1. Model and conventions

I take a ring of L spins 1/2, with L even and at least 4, and identify site L + 1 with site 1. The spin operators are dimensionless: Sᶻ has the eigenvalue +1/2 on |↑⟩ and −1/2 on |↓⟩, and the ladder operators S⁺ = Sˣ + iSʸ and S⁻ = Sˣ − iSʸ act as S⁺|↓⟩ = |↑⟩, S⁻|↑⟩ = |↓⟩ and S⁺|↑⟩ = S⁻|↓⟩ = 0. Operators on different sites commute. The XXZ Hamiltonian is a sum over the L bonds,

H = Σᵢ hᵢ,   hᵢ = Jz Sᶻᵢ Sᶻᵢ₊₁ + (Jxy/2)(S⁺ᵢ S⁻ᵢ₊₁ + S⁻ᵢ S⁺ᵢ₊₁).   (1)

The couplings Jz and Jxy are real energies, the same on every bond, and positive values are antiferromagnetic. The second term equals Jxy(Sˣᵢ Sˣᵢ₊₁ + Sʸᵢ Sʸᵢ₊₁), so Jz = Jxy gives the Heisenberg chain.

At temperature T, with β = 1/(kB T) finite, the partition function and the thermal average of an operator X are

Z = Tr exp(−βH),   ⟨X⟩ = Tr[exp(−βH) X]/Z.   (2)

I evaluate traces in the basis of the 2ᴸ product states |σ⟩, in which each site is ↑ or ↓. All operators are finite matrices, so their exponential series converge and traces are cyclic.

2. Splitting into odd and even bonds

I collect the bonds into two groups,

A = H_odd = h₁ + h₃ + …,   B = H_even = h₂ + h₄ + …,   H = A + B.   (3)

Because L is even, each group contains L/2 bonds and covers every site once. Two bonds of one group share no site and therefore commute. The exponential of a sum of commuting matrices is the product of their exponentials, so for any real Δτ

exp(−ΔτA) = Π(i odd) exp(−Δτhᵢ),   exp(−ΔτB) = Π(i even) exp(−Δτhᵢ).   (4)

Each product is a tensor product of two-site operators. A bond of A and a bond of B can share a site, so the same argument does not factorise exp(−βH). I choose a positive integer M, set Δτ = β/M, and define the Suzuki-Trotter partition function

Z_M = Tr{[exp(−ΔτB) exp(−ΔτA)]ᴹ}.   (5)

The step Δτ has the unit of an inverse energy, and the M-th power is taken before the trace.

3. The difference between Z_M and Z

I compare (5) with (2) as M grows at fixed β and L. Splitting each exp(−ΔτA) into two halves and moving one half around the trace gives

Z_M = Tr[V(Δτ)ᴹ],   V(Δτ) = exp(−ΔτA/2) exp(−ΔτB) exp(−ΔτA/2).   (6)

The matrix V is analytic in Δτ and V(0) = 1, so for small Δτ its logarithm is a convergent power series. In the product V(Δτ)V(−Δτ) the factors cancel pairwise from the middle outwards. Hence V(−Δτ) is the inverse of V(Δτ), and the logarithm is odd in Δτ. The linear term of V is −Δτ(A + B), which fixes the first term of the series:

ln V = −ΔτH − Δτ³C + O(Δτ⁵).   (7)

To find C, I compare third-order terms. Exponentiating (7) gives −(H³/6 + C) as the coefficient of Δτ³. Multiplying the three exponential series in (6) gives the same coefficient as

−[A³/6 + (A²B + BA²)/8 + ABA/4 + (AB² + B²A)/4 + B³/6].

I insert H³ = A³ + A²B + ABA + BA² + AB² + BAB + B²A + B³ and subtract. The pure cubes cancel, and what remains is

C = −(A²B − 2ABA + BA²)/24 + (B²A − 2BAB + AB²)/12
  = −[A,[A,B]]/24 + [B,[B,A]]/12.   (8)

Since MΔτ = β, equation (7) gives Vᴹ = exp(−βH − βΔτ²C + O(Δτ⁴)). By cyclicity, the first-order change of Tr exp(X) under a change δX is Tr[exp(X) δX]. Therefore

Z_M/Z = 1 − βΔτ²⟨C⟩ + O(Δτ⁴).   (9)

The two double commutators in (8) have the same thermal average. To see this I use ⟨[H,X]⟩ = 0, which holds for any X because H commutes with exp(−βH). The choice X = [A,B] gives ⟨[A,[A,B]]⟩ = −⟨[B,[A,B]]⟩ = ⟨[B,[B,A]]⟩. I call this common value −D, so that ⟨C⟩ = D/24 − D/12 = −D/24.

The sign of D follows from [A,B] = [A,H], which gives D = ⟨2AHA − A²H − HA²⟩. Let |m⟩ be the eigenstates of H, with energies λₘ and probabilities ρₘ = exp(−βλₘ)/Z. Inserting these states and then symmetrising in m and n, I obtain

D = 2 Σₘₙ ρₘ (λₙ − λₘ) |⟨m|A|n⟩|²
  = Σₘₙ (ρₘ − ρₙ)(λₙ − λₘ) |⟨m|A|n⟩|².   (10)

The lower of two levels has the larger probability, so no term of the last sum is negative. Equation (9) becomes

Z_M/Z = 1 + βΔτ²D/24 + O(Δτ⁴),   D ≥ 0.   (11)

Thus Z = Z_M + O(Δτ²). There is no term linear in Δτ, although the product in (5) is not symmetric in A and B, because its trace equals that of the symmetric product in (6).

4. The checkerboard

The trace in (5) contains 2M exponentials. I insert a complete set of product states between each neighbouring pair and label these sets σ(k), with k = 0, 1, …, 2M − 1. The trace imposes σ(2M) = σ(0), and

Z_M = Σ Πⱼ ⟨σ(2j+2)|exp(−ΔτB)|σ(2j+1)⟩ ⟨σ(2j+1)|exp(−ΔτA)|σ(2j)⟩,   (12)

where the sum runs over all the σ(k) and j runs from 0 to M − 1. A term of this sum is an assignment of a spin σ(i,k) to each point of an L × 2M lattice that is periodic in both directions. I call such an assignment a configuration, draw the site index i horizontally and the slice index k upwards, and call the upward direction imaginary time. Two successive layers apply every bond once and together advance imaginary time by Δτ.

By (4), the matrix element for one layer factorises into two-site matrix elements. The factor for bond i between slices k and k + 1 depends on the four spins at the corners of one square of the lattice:

w(i,k) = ⟨σ(i,k+1) σ(i+1,k+1)| exp(−Δτhᵢ) |σ(i,k) σ(i+1,k)⟩.

Odd bonds act in the layers that start at even k, and even bonds in those that start at odd k. A square therefore carries a factor when i + k is odd. I shade these squares and call them plaquettes. They form a checkerboard with L/2 plaquettes in each of the 2M layers, LM in all, and

Z_M = Σ(configurations) Π(plaquettes) w(i,k).   (13)

The unshaded squares contribute no factor. Each lattice point is a corner of two plaquettes, one below it and one above it, which lie diagonally opposite each other.

5. The plaquette weights

I order the two-site basis as |↑↑⟩, |↑↓⟩, |↓↑⟩, |↓↓⟩. The product Sᶻᵢ Sᶻᵢ₊₁ is +1/4 on the parallel states and −1/4 on the antiparallel ones. The operator S⁺ᵢ S⁻ᵢ₊₁ + S⁻ᵢ S⁺ᵢ₊₁ annihilates the parallel states and turns |↑↓⟩ and |↓↑⟩ into each other. The bond Hamiltonian is therefore the matrix

h =
[ Jz/4    0        0        0    ]
[ 0       −Jz/4    Jxy/2    0    ]
[ 0       Jxy/2    −Jz/4    0    ]
[ 0       0        0        Jz/4 ]   (14)

It is block diagonal, so I exponentiate each block separately. The two parallel states are eigenstates with energy Jz/4, and each acquires the factor exp(−ΔτJz/4).

On the antiparallel states h = −Jz/4 + (Jxy/2)P, where P is the operator that interchanges the two spins. The first term is a multiple of the unit matrix and commutes with P. Since P² = 1, the even powers in the series of exp(−ηP) sum to cosh η and the odd powers to −P sinh η, for any number η. With η = ΔτJxy/2 this block becomes

exp(−Δτh) = exp(ΔτJz/4) [cosh(ΔτJxy/2) − P sinh(ΔτJxy/2)].

The diagonal elements belong to antiparallel spins that stay on their sites, and the off-diagonal elements to spins that change places. Writing each plaquette as lower pair → upper pair, I have three weights:

parallel, ↑↑ → ↑↑ and ↓↓ → ↓↓:
wₚ = exp(−ΔτJz/4),   (15a)

straight, ↑↓ → ↑↓ and ↓↑ → ↓↑:
wₛ = exp(ΔτJz/4) cosh(ΔτJxy/2),   (15b)

exchange, ↑↓ → ↓↑ and ↓↑ → ↑↓:
wₓ = −exp(ΔτJz/4) sinh(ΔτJxy/2).   (15c)

The full two-site matrix is

exp(−Δτh) =
[ wₚ    0     0     0  ]
[ 0     wₛ    wₓ    0  ]
[ 0     wₓ    wₛ    0  ]
[ 0     0     0     wₚ ]   (16)

No expansion in Δτ was made in this step, so (15) holds for every step size. Of the sixteen assignments of four corner spins, the ten that are absent from (15) have weight zero. I call a configuration allowed if each of its plaquettes is one of the six in (15). If it has nₚ parallel, nₛ straight and nₓ exchange plaquettes, then nₚ + nₛ + nₓ = LM, and (13) reads

Z_M = Σ(allowed) (wₚ)^nₚ (wₛ)^nₛ (wₓ)^nₓ.   (17)

6. World lines and the six-vertex model

The six plaquettes in (15) are the assignments that satisfy

number of ↑ on the lower edge = number of ↑ on the upper edge.   (18)

Indeed, (18) admits one assignment with no ↑ on an edge, four with one ↑ and one with two. This rule expresses the vanishing commutator of hᵢ with Sᶻᵢ + Sᶻᵢ₊₁.

I now join the up spins by lines. In a plaquette with one ↑ on each edge I connect these two corners, by a vertical segment in a straight plaquette and by a diagonal segment in an exchange plaquette. In a plaquette with four up spins I draw two vertical segments, and in one with four down spins I draw nothing.

Every point that carries ↑ then receives one segment from the plaquette below it and sends one into the plaquette above it. The segments join into world lines that do not end, branch or cross, and that move sideways by crossing shaded squares. Their number is the same in every slice and equals L/2 plus the total Sᶻ. Because σ(2M) = σ(0), the lines close after one or more circuits of the time direction. The lines in turn determine all spins, so (17) is a sum over configurations of conserved world lines.

For the vertex form I place a vertex at the centre of each plaquette and draw a leg to each of its four corners. A corner belongs to two diagonally opposite plaquettes, so its two legs join into one edge between two vertices. These edges form a square lattice along the diagonals of the checkerboard, with one spin on each edge. I represent ↑ by an arrow that points forward in imaginary time and ↓ by one that points backward.

Suppose a plaquette has r up spins on its lower edge and r′ on its upper edge. The arrows that point into its vertex are the r forward arrows below and the 2 − r′ backward arrows above. By (18) their number is r + 2 − r′ = 2. Two arrows in and two out at every vertex is the ice rule that defines the six-vertex model. Hence Z_M is the partition function of a six-vertex model with the weights (15), which are unchanged when all arrows are reversed.

7. The sign of the exchange weight

The weights wₚ and wₛ are positive, whereas wₓ is negative for Jxy > 0. The sign of a term in (17) is then (−1)^nₓ, and I need the parity of nₓ.

Let Q(k) be the number of up spins on the odd-numbered sites of slice k. For even L every bond, including the one from site L to site 1, joins an odd site to an even site. An exchange plaquette therefore changes Q by +1 or −1, while the other plaquettes leave it unchanged. Since Q(2M) = Q(0), the exchanges that raise Q are as numerous as those that lower it. Thus nₓ is even in every allowed configuration, including those whose world lines wind around the ring. I may replace wₓ by its modulus:

Z_M = Σ(allowed) W,   W = (wₚ)^nₚ (wₛ)^nₛ |wₓ|^nₓ ≥ 0.   (19)

It follows that W/Z_M is a probability distribution over world-line configurations, which a Monte Carlo process can sample without a sign problem. It also follows that Z_M is unchanged when Jxy is replaced by −Jxy.

In the parallel and exchange vertices an arrow keeps its direction along each diagonal, and in the straight vertices it reverses on both diagonals. With this grouping I define, for Jxy ≠ 0, the anisotropy parameter of the vertex model as Δ₆ = (wₚ² + wₓ² − wₛ²)/(2wₚ|wₓ|). From (15), wₛ² − wₓ² = exp(ΔτJz/2) and wₚ|wₓ| = sinh(Δτ|Jxy|/2), so

Δ₆ = −sinh(ΔτJz/2)/sinh(Δτ|Jxy|/2).   (20)

This tends to −Jz/|Jxy| as Δτ → 0. For the Heisenberg antiferromagnet it equals −1 at every Δτ, and the weights obey wₛ = wₚ + |wₓ|.

Equations (15) and (19) hold for every M ≥ 1 under the premises used: a finite ring of even length, the nearest-neighbour Hamiltonian (1) with real couplings, and finite β. Equation (11) connects them to Z as M → ∞ at fixed β and L.

8. The sum for M = 1, and the energy

For M = 1, I can carry out the sum (19) for any even L. There are two slices, and each bond has one plaquette between them. If the two slices are equal, each bond contributes wₚ or wₛ according to whether its spins are parallel or antiparallel. The sum over these configurations is the trace of the L-th power of the two-by-two matrix with diagonal entries wₚ and off-diagonal entries wₛ, whose eigenvalues are wₚ ± wₛ.

If instead one spin differs between the slices, both plaquettes that touch it are exchanges. Its two neighbours are then antiparallel to it and also differ between the slices. Repeating the argument around the ring leaves the two alternating states, each with L exchanges. Together these contributions give

Z₁ = (wₚ + wₛ)ᴸ + (wₚ − wₛ)ᴸ + 2|wₓ|ᴸ.   (21)

For general M, I define the energy E_M = −∂ ln Z_M/∂β, taken at fixed M. Each weight depends on β through Δτ = β/M. Let Nₚ, Nₛ and Nₓ be the averages of nₚ, nₛ and nₓ in the distribution W/Z_M. Differentiating (19) term by term gives

E_M = (Nₚεₚ + Nₛεₛ + Nₓεₓ)/M,   (22)

where each ε is −∂ ln|w|/∂Δτ for the corresponding weight. For Jxy ≠ 0, equation (15) yields

εₚ = Jz/4,
εₛ = −Jz/4 − (Jxy/2) tanh(ΔτJxy/2),
εₓ = −Jz/4 − (Jxy/2) coth(ΔτJxy/2).

The energy is thus obtained by counting plaquettes. By (7), ln Z_M is an analytic function of β and Δτ² for small Δτ. The derivative at fixed M acts on this function as ∂/∂β + (Δτ/β)∂/∂Δτ, which preserves each power of Δτ. Hence E_M differs from ⟨H⟩ by a series in Δτ² without a constant term.

9. Numerical illustration: a Heisenberg ring

I take a model antiferromagnetic Heisenberg chain with an assumed coupling Jz = Jxy = J = 34 meV, closed into a ring of assumed length L = 4, at T = 100 K. All numbers below belong to this model ring. I write K = βJ and u = ΔτJ = K/M; here K = 3.946.

For M = 16 the step is Δτ = 0.00725 meV⁻¹, so u = 0.2466, and (15) gives

wₚ = 0.9402,   wₛ = 1.0717,   wₓ = -0.1315.

To sum the world lines for any M, I evaluate the equivalent trace (5). At Jz = Jxy = J, the matrix (14) is h = J(P/2 − 1/4). With Pᵢⱼ interchanging spins i and j,

A = (J/2)(P₁₂ + P₃₄ − 1),   B = (J/2)(P₂₃ + P₄₁ − 1).

Both commute with the total spin. The sixteen states consist of one quintet, three triplets and two singlets, and I treat these sectors in turn.

The quintet contains |↑↑↑↑⟩, on which every interchange equals 1. There A = B = J/2, and the quintet contributes 5 exp(−K) to Z_M.

I represent the triplets by states with one down spin, listing the amplitudes for that spin to be on sites 1 to 4. The vectors (1, 1, −1, −1), (1, −1, −1, 1) and (1, −1, 1, −1) are orthogonal to the quintet member (1, 1, 1, 1). On such vectors (2/J)A swaps the amplitudes 1 ↔ 2 and 3 ↔ 4, while (2/J)B swaps 2 ↔ 3 and 4 ↔ 1. The three vectors are therefore common eigenvectors, with (A, B) equal to (J/2, −J/2), (−J/2, J/2) and (−J/2, −J/2). Each triplet has three members, so together they contribute 6 + 3 exp(K).

In the singlet sector let |a⟩ be the product of two-spin singlets on the bonds 12 and 34, and |b⟩ the product of those on 23 and 41. A bond has energy −3J/4 in its singlet and J/4 in its triplet. The total singlet orthogonal to |a⟩ is made of triplets on 12 and 34, so in this sector A = J/2 − 2J|a⟩⟨a| and

exp(−ΔτA) = exp(−u/2) [1 + (exp(2u) − 1)|a⟩⟨a|].

The same holds for B with |b⟩. The states |a⟩ and |b⟩ have the two alternating product states in common, each with amplitude 1/2, so ⟨a|b⟩ = 1/2. The product exp(−ΔτB) exp(−ΔτA) then has determinant exp(2u) and trace

exp(−u) [2 + 2(exp(2u) − 1) + (exp(2u) − 1)²/4] = exp(u)(2 + sinh²u).

Its eigenvalues are exp(u ± θ), with 2 cosh θ = 2 + sinh²u, that is, sinh(θ/2) = (sinh u)/2. Raising them to the M-th power and adding the three sectors, I find

Z_M = 5 exp(−K) + 6 + 3 exp(K) + 2 exp(K) cosh(Mθ).   (23)

At M = 1 this agrees with the direct count (21) for L = 4. For small u the series is θ = u + u³/8 + O(u⁵), so Mθ = K + Ku²/8 + O(u⁴), and

Z = exp(K)² + 3 exp(K) + 7 + 5 exp(−K),
Z_M/Z − 1 = Ku² [exp(K)² − 1]/(8Z) + O(u⁴).   (24)

This has the form (11), with D = 3J³[exp(K)² − 1]/Z. At the chosen temperature Z = 2836.

For the energy I write E_M = −Jy, with y = ∂ ln Z_M/∂K at fixed M. The derivative of Mθ with respect to K is θ′ = dθ/du = cosh u/cosh(θ/2), so

y = [3 exp(K) − 5 exp(−K) + 2 exp(K)(cosh(Mθ) + θ′ sinh(Mθ))]/Z_M.   (25)

As M → ∞ this tends to y∞ = [2 exp(K)² + 3 exp(K) − 5 exp(−K)]/Z, and ⟨H⟩ = −Jy∞.

The plaquette counts follow from y by symmetry. If I give the x, y and z terms of the bond separate couplings, a global spin rotation permutes these couplings and leaves the trace (5) unchanged. At the Heisenberg point the three derivatives of ln Z_M are therefore equal, and their sum is ∂ ln Z_M/∂J = βy. Thus ∂ ln Z_M/∂Jz = βy/3 and ∂ ln Z_M/∂Jxy = 2βy/3. Taking the same two derivatives of (19) with the weights (15) gives

Nₛ + Nₓ − Nₚ = 4My/3,   Nₛ tanh(u/2) + Nₓ coth(u/2) = 4My/3.

With Nₚ + Nₛ + Nₓ = 4M and coth(u/2) − tanh(u/2) = 2/sinh u, the solution is

Nₚ = 2M(3 − y)/3,
Nₓ = (M/3) sinh u [2y − (3 + y) tanh(u/2)],
Nₛ = 4M − Nₚ − Nₓ.   (26)

Equations (23) to (26) give the following values, where "leading" is the u² term of (24) and E_M is the energy of the whole ring.

M     Z_M/Z − 1 (%)     leading (%)     E_M (meV)     Nₓ
8     11.81     11.31     -69.050     3.90
16     2.858     2.826     -66.753     4.41
32     0.7086     0.7066     -66.166     4.73
64     0.1768     0.1767     -66.018     4.91

Between the last two rows Δτ is halved and the error of Z_M falls by a factor of 4.008, against the limiting factor 4 from (11). Four times the last energy minus the preceding one, divided by 3, cancels the Δτ² term and gives -65.969 meV, against ⟨H⟩ = -65.969 meV.

The relative error Z_M/Z − 1 from (23) is plotted against M, treated as continuous, together with the leading term of (24), for L = 4 and J = 34 meV at T = 100 K and at 300 K. At 100 K the leading term underestimates the error for small M, where the step u = K/M is not small, and the full result approaches this line of slope −2 on the logarithmic axes as M grows. At the higher temperature the error is much smaller and stays close to the leading term down to M = 1.

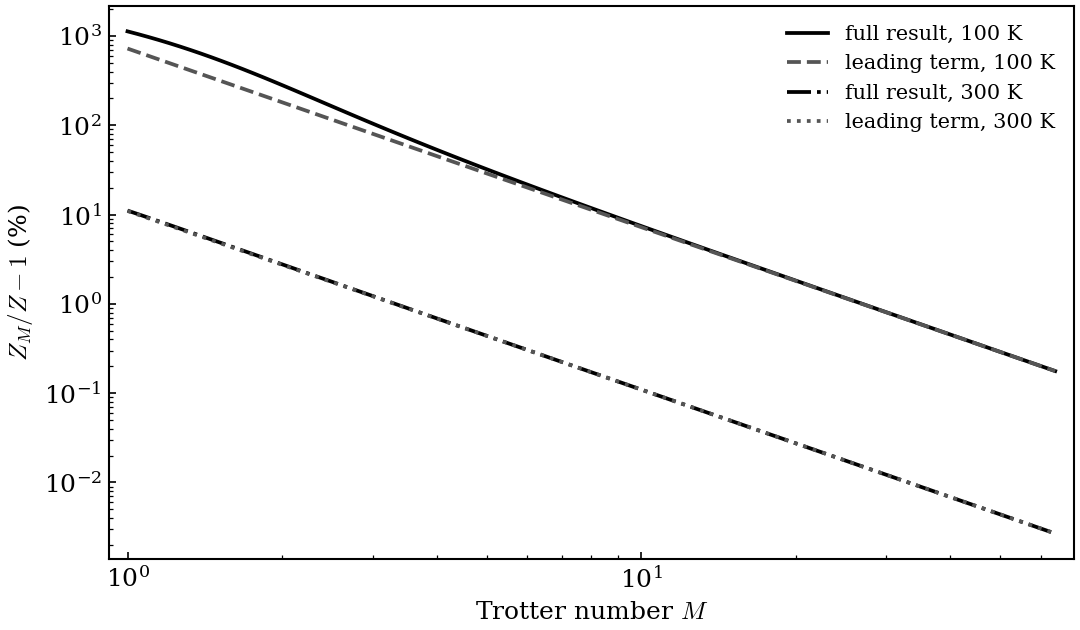

At M = 16 the 64 plaquettes divide on average into 11.1 parallel, 48.5 straight and 4.4 exchange plaquettes. As M → ∞, equation (26) gives Nₓ → (2/3)Ky∞ = 5.10. The number of plaquettes grows in proportion to M, while the mean number of sideways steps of the world lines tends to this finite value.